# How does the anisotropy of a silicon–polymer die stack scale, and where are the crossovers?

I am modelling a stack in which silicon dies 50 µm thick alternate with polymer bond layers 5 µm thick. I want to replace it by a uniform block with a conductivity $k_\parallel$ along the layers and $k_\perp$ across them. How does the ratio of the two depend on the thicknesses and the materials, and how large can it get? What changes if the interfaces have a resistance? And how wide must a temperature pattern be for the block to reproduce its decay into the stack?

## Answer

For perfect interfaces, layer conductivities $k_1$ and $k_2$, and a volume fraction $f$ of material 1, the ratio is

$$A\equiv\frac{k_\parallel}{k_\perp}=1+f(1-f)\,\frac{(k_1-k_2)^2}{k_1k_2}.$$

Its maximum over $f$ is $(k_1+k_2)^2/(4k_1k_2)$, at $f=1/2$. The derivation and the limits follow, one parameter at a time.

### Premises and dimensional analysis

Take steady Fourier conduction with no sources inside the layers. Each material has a scalar conductivity that is independent of temperature and layer thickness. Material 1 is silicon, of thickness $t_1$, and material 2 is the polymer, of thickness $t_2$. The period is $d=t_1+t_2$. The $z$ axis is normal to the layers and $x$ runs along them.

Two more parameters enter your questions. One is the resistance $R_b$ of a unit area of interface, defined as the temperature jump divided by the normal heat flux. The other is the lateral wavenumber $q$ of a temperature pattern.

The six quantities $t_1,t_2,k_1,k_2,R_b,q$ contain two independent dimensions, length and conductivity, since $R_b$ is a length divided by a conductivity. By Buckingham's theorem they form four independent groups:

$$f=\frac{t_1}{d},\qquad r=\frac{k_1}{k_2},\qquad \beta=\frac{2R_bk_2}{d},\qquad Q=qd .$$

For perfect interfaces and a uniform mean gradient, $\beta=Q=0$, so $A$ is a function of $f$ and $r$. Shrinking all layers by a common factor then leaves it unchanged. I use the abbreviations

$$g=1-f,\qquad \tau=\frac{t_1}{t_2},\qquad s=\frac{(r-1)^2}{r},\qquad \rho=\frac{r-1}{r+1}.$$

### The ratio and its maximum

**Along the layers.** Hold the two ends at different temperatures and insulate the other faces. A temperature linear in $x$, the same in every layer, solves Laplace's equation and sends no heat across the interfaces. The heat currents of the layers add:

$$k_\parallel=fk_1+gk_2 .$$

**Across the layers.** Put a whole number of periods between isothermal plates and insulate the sides. The flux is the same in every layer, so the temperature drops add:

$$\frac1{k_\perp}=\frac f{k_1}+\frac g{k_2}.$$

Multiplying the two expressions and using $f^2+g^2=1-2fg$ gives

$$A=f^2+g^2+fg\left(r+\frac1r\right)=1+fg\,s. \tag{1}$$

Hence $A\ge1$, with equality when the conductivities are equal or one material is absent. The ratio is unchanged by $f\leftrightarrow g$ and, separately, by $r\to1/r$. The regime of small $r$ therefore mirrors that of large $r$, and I take $r>1$ from here on.

Since $fg=\tfrac14-(f-\tfrac12)^2$,

$$A=A_{\max}-s\left(f-\tfrac12\right)^2,\qquad A_{\max}=1+\frac s4=\frac{(k_1+k_2)^2}{4k_1k_2}. \tag{2}$$

**Your stack.** For silicon I use the compiled bulk value of 130 W/(m K) (Ioffe Institute). For the polymer I assume 0.3 W/(m K), so the results that follow belong to a model stack with that bond material. Then $f$ = 0.909 and $r$ = 433, which give

- $k_\parallel$ = 118 W/(m K),
- $k_\perp$ = 3.23 W/(m K),
- $A$ = 36.6, against $A_{\max}$ = 109 for equal thicknesses.

### Weak and strong contrast

Put $u=\ln r$, so that $s=2\cosh u-2=4\sinh^2(u/2)$. For $u\ll1$,

$$A=1+fg\,u^2\left(1+\frac{u^2}{12}+\dots\right).$$

There is no linear term, because the symmetry $r\to1/r$ makes $A$ even in $u$.

For $r\gg1$, order the terms of (1) by powers of $r$:

$$A=fg\,r+(f^2+g^2)+\frac{fg}{r}.$$

The first term is what results if silicon carries all the lateral heat, $k_\parallel\approx fk_1$, and the polymer takes all the vertical temperature drop, $k_\perp\approx k_2/g$. In your stack it equals 35.8, and the leading correction is 0.835. The correction divided by the first term is $(\tau+1/\tau)/r$, so the first term dominates when $1/r\ll\tau\ll r$.

Define the crossover between weak and strong anisotropy by $A=2$, where the two terms of $1+fg\,s$ are equal. Solving $4fg\sinh^2(u/2)=1$ gives

$$r_c=\exp\left(2\,\operatorname{arsinh}\frac{1}{2\sqrt{fg}}\right).$$

This is smallest at $f=1/2$, where it equals $3+2\sqrt2$. At your volume fraction $r_c$ = 14.0, so the stack lies on the strong side.

### Thin and thick dies

In terms of the thickness ratio,

$$k_\parallel=k_2\,\frac{1+r\tau}{1+\tau},\qquad k_\perp=k_2\,\frac{1+\tau}{1+\tau/r},\qquad A=1+\frac{s\,\tau}{(1+\tau)^2}. \tag{3}$$

Expanding the last denominator at the two ends gives

$$A=1+s\tau\,(1-2\tau+\dots)\quad(\tau\ll1),$$

$$A=1+\frac s\tau\left(1-\frac2\tau+\dots\right)\quad(\tau\gg1).$$

The factors in (3) place three crossovers:

- At $\tau=1/r$, silicon's share of the lateral heat current, $r\tau/(1+r\tau)$, is one half.
- At $\tau=1$, the two materials fill equal volumes and $A$ peaks.
- At $\tau=r$, the polymer's share of the vertical temperature drop, $r/(r+\tau)$, is one half.

At both outer crossovers $A=1+\rho^2$, which tends to 2 for large $r$. For $r\gg1$ the three points separate four regimes, with these leading forms:

| Range | $k_\parallel$ | $k_\perp$ | $A$ |
|---|---|---|---|
| $\tau\ll1/r$ | $k_2$ | $k_2$ | $1+r\tau$ |
| $1/r\ll\tau\ll1$ | $k_1\tau$ | $k_2$ | $r\tau$ |
| $1\ll\tau\ll r$ | $k_1$ | $k_2\tau$ | $r/\tau$ |
| $\tau\gg r$ | $k_1$ | $k_1$ | $1+r/\tau$ |

Your stack has $\tau$ = 10, between the crossovers at 1 and $r$. The large-$\tau$ expansion gives 44.1 at leading order and 35.5 with its correction, against 36.6 from (1). To reach $\tau=r$ with your dies, the model bond layer would have to shrink to 115 nm.

Differentiating (3) gives the local scaling exponent,

$$\frac{\partial\ln A}{\partial\ln\tau}=\frac{A-1}{A}\,\frac{1-\tau}{1+\tau},$$

which is −0.796 for your stack. Thinning the dies at fixed bond thickness thus raises the anisotropy until die and bond are equally thick. Both conductivities fall along the way:

| Die thickness (µm) | $k_\parallel$ in W/(m K) | $k_\perp$ in W/(m K) | $A$ |
|---|---|---|---|
| 200 | 127 | 11.3 | 11.3 |
| 50 | 118 | 3.23 | 36.6 |
| 20 | 104 | 1.49 | 70.0 |
| 5 | 65.2 | 0.599 | 109 |

### Small and large interface resistance

Each period contains two interfaces, so its resistance for unit area becomes $d/k_\perp+2R_b$, where $k_\perp$ still denotes the value for perfect interfaces. The lateral solution sends no heat across the interfaces, so $k_\parallel$ is unchanged. The ratio becomes

$$A_R=A\left(1+\frac{d_c}{d}\right),\qquad d_c=2R_bk_\perp. \tag{4}$$

The length $d_c$ breaks the scale invariance. For $d\gg d_c$, the relative correction to $A$ is $d_c/d$. For $d\ll d_c$, the same formula reads

$$A_R=\frac{2R_bk_\parallel}{d}\left(1+\frac d{d_c}\right),$$

so at fixed $f$ the anisotropy grows as $1/d$, with relative correction $d/d_c$. At the crossover $d=d_c$, the interfaces and the layers have equal resistances.

With an assumed $R_b$ of 1 mm² K/W, the crossover period is 6.45 µm. Your period is 55 µm, and the ratio rises from 36.6 to 40.9.

The interfaces also move the maximum. Write (4) as $A_R=1+fg\,s+\beta\,[1+f(r-1)]$ and set its derivative with respect to $f$ to zero at fixed $d$:

$$f_*=\frac12+\frac{\beta r}{2(r-1)}.$$

This lies below 1 if $\beta<1-1/r$. For larger $\beta$, $A_R$ increases over the whole interval $0<f<1$. Here $\beta$ = 0.0109 and $f_*$ = 0.505.

### Wide and narrow temperature patterns

Return to perfect interfaces. Let the stack be laterally infinite and fill $z>0$, and impose a pattern proportional to $\cos qx$ on its face. The wavelength is $\lambda=2\pi/q$. Define $K$ so that the amplitude falls by $e^{-K}$ in each period.

The uniform block obeys $k_\parallel\,\partial_x^2T+k_\perp\,\partial_z^2T=0$. Its decaying solution is $e^{-q\sqrt A\,z}\cos qx$, so it predicts

$$K_{\rm block}=Q\sqrt A .$$

In the layered stack, write $T=\theta(z)\cos qx$. Within each layer $\theta''=q^2\theta$, and both $\theta$ and the flux amplitude $j=-k\theta'$ are continuous at the interfaces. Crossing layer $i$ multiplies the column $(\theta,j)$ by

$$M_i=\begin{pmatrix}\cosh qt_i&-\dfrac{\sinh qt_i}{k_iq}\\ -k_iq\sinh qt_i&\cosh qt_i\end{pmatrix}.$$

The product $M_2M_1$ has determinant 1, so its eigenvalues are $e^{\pm K}$ and half its trace is $\cosh K$. With $(r+1/r)/2=1+s/2$, this gives

$$\cosh K=\cosh Q+\frac s2\,\sinh fQ\,\sinh gQ. \tag{5}$$

**Wide patterns.** Expanding (5) in $Q$ and using (1),

$$\cosh K=1+\frac{AQ^2}{2}+\frac{1+2(A-1)(f^2+g^2)}{24}\,Q^4+\dots \tag{6}$$

Matching this to $1+K^2/2+K^4/24$ order by order yields

$$K=Q\sqrt A\,\left(1-bQ^2+\dots\right),\qquad b=\frac{(A-1)(A-1+4fg)}{24A}.$$

The leading term is the block's prediction. Since $b>0$, the block overstates the decay of wide patterns.

For $A\gg1$, $b\approx A/24$ and the relative correction is $(q\ell)^2/24$, where

$$\ell=d\sqrt A\approx\sqrt{\frac{k_1t_1t_2}{k_2}}.$$

The last form keeps the leading term $fg\,r$ of $A$. The block therefore requires $q\ell\ll1$, a condition stricter than $qd\ll1$ by the factor $\sqrt A$. For your stack $\ell$ = 333 µm, and the approximate form gives 329 µm. The crossover $q\ell=1$ falls at a wavelength of 2.09 mm.

**Intermediate patterns.** Because $f^2+g^2\le1$, the $Q^4$ term in (6) is less than $Q^2/6$ times the term before it, whatever the value of $A$. For $Q\ll1$ we can thus keep $\cosh K\approx1+(q\ell)^2/2$ even when $q\ell$ is large. With $\cosh K=1+2\sinh^2(K/2)$, this gives

$$K\approx2\operatorname{arsinh}\frac{q\ell}{2}=2\ln q\ell+\frac{2}{(q\ell)^2}+\dots,$$

where the expansion is for $q\ell\gg1$. In the window $1/\sqrt A\ll Q\ll1$, each period reduces the amplitude by the factor $(q\ell)^{-2}$, whereas the block predicts $e^{-q\ell}$.

**Narrow patterns.** The next crossovers are $qt_1=1$ and $qt_2=1$, where the hyperbolic sines in (5) turn from linear to exponential. The corresponding wavelengths are 314 µm and 31.4 µm. Written in exponentials, (5) is

$$2\cosh K=A_{\max}\,e^{Q}\left[1-\rho^2\left(e^{-2qt_1}+e^{-2qt_2}\right)+e^{-2Q}\right].$$

For $t_2<t_1$ and $qt_2\gg1$, taking the logarithm gives

$$K=Q+\ln A_{\max}-\rho^2e^{-2qt_2}+\dots$$

A narrow pattern decays as in an isotropic solid, with an extra factor $1/A_{\max}$ for each period. The maximum ratio in (2) thus sets this attenuation at any volume fraction.

Over what range of $Q$ does each form describe the decay? The plot compares $K$ from (5) with the wide, intermediate and narrow forms for your stack, with perfect interfaces, $f$ = 0.909 and $r$ = 433. The block follows (5) up to about $q\ell=1$, or $Q$ = 0.165, and increasingly overstates the decay beyond it; the intermediate form stays close up to about $Q=1$, and the narrow form has joined the exact curve by $qt_2=1$, or $Q$ = 11.

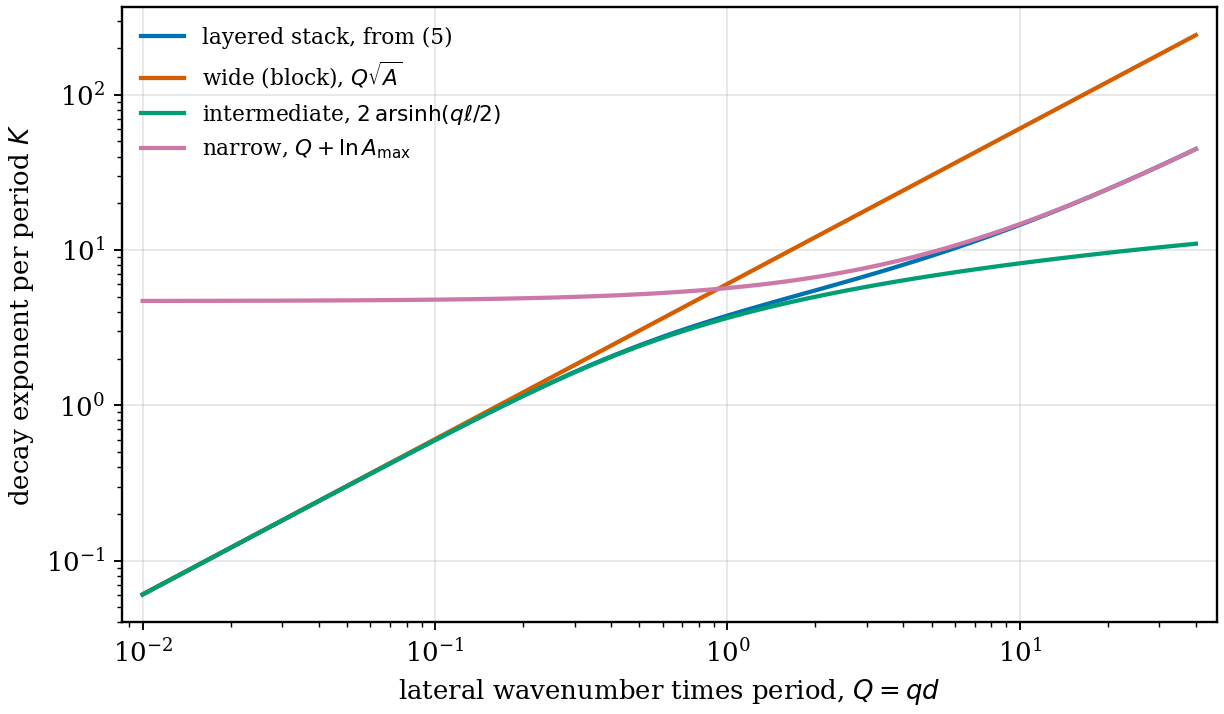

For your stack, the three forms compare with (5) as follows:

| $\lambda$ (mm) | $Q$ | $K$ from (5) | Wide: $Q\sqrt A$ | Intermediate: $2\operatorname{arsinh}(q\ell/2)$ | Narrow: $Q+\ln A_{\max}$ |
|---|---|---|---|---|---|
| 20 | 0.0173 | 0.105 | 0.105 | 0.105 | 4.71 |
| 2 | 0.173 | 1.01 | 1.05 | 1.00 | 4.86 |
| 0.5 | 0.691 | 3.03 | 4.18 | 2.97 | 5.38 |
| 0.01 | 34.6 | 39.2 | 209 | 10.7 | 39.2 |

If $K$ may fall short of $K_{\rm block}$ by a small fraction $\varepsilon$, the wide-pattern correction sets the limit

$$\lambda\gtrsim2\pi d\sqrt{b/\varepsilon}.$$

For a tolerance of 1 %, this requires wavelengths above 4.17 mm in the model stack. Solving (5) numerically for the same tolerance gives 4.11 mm.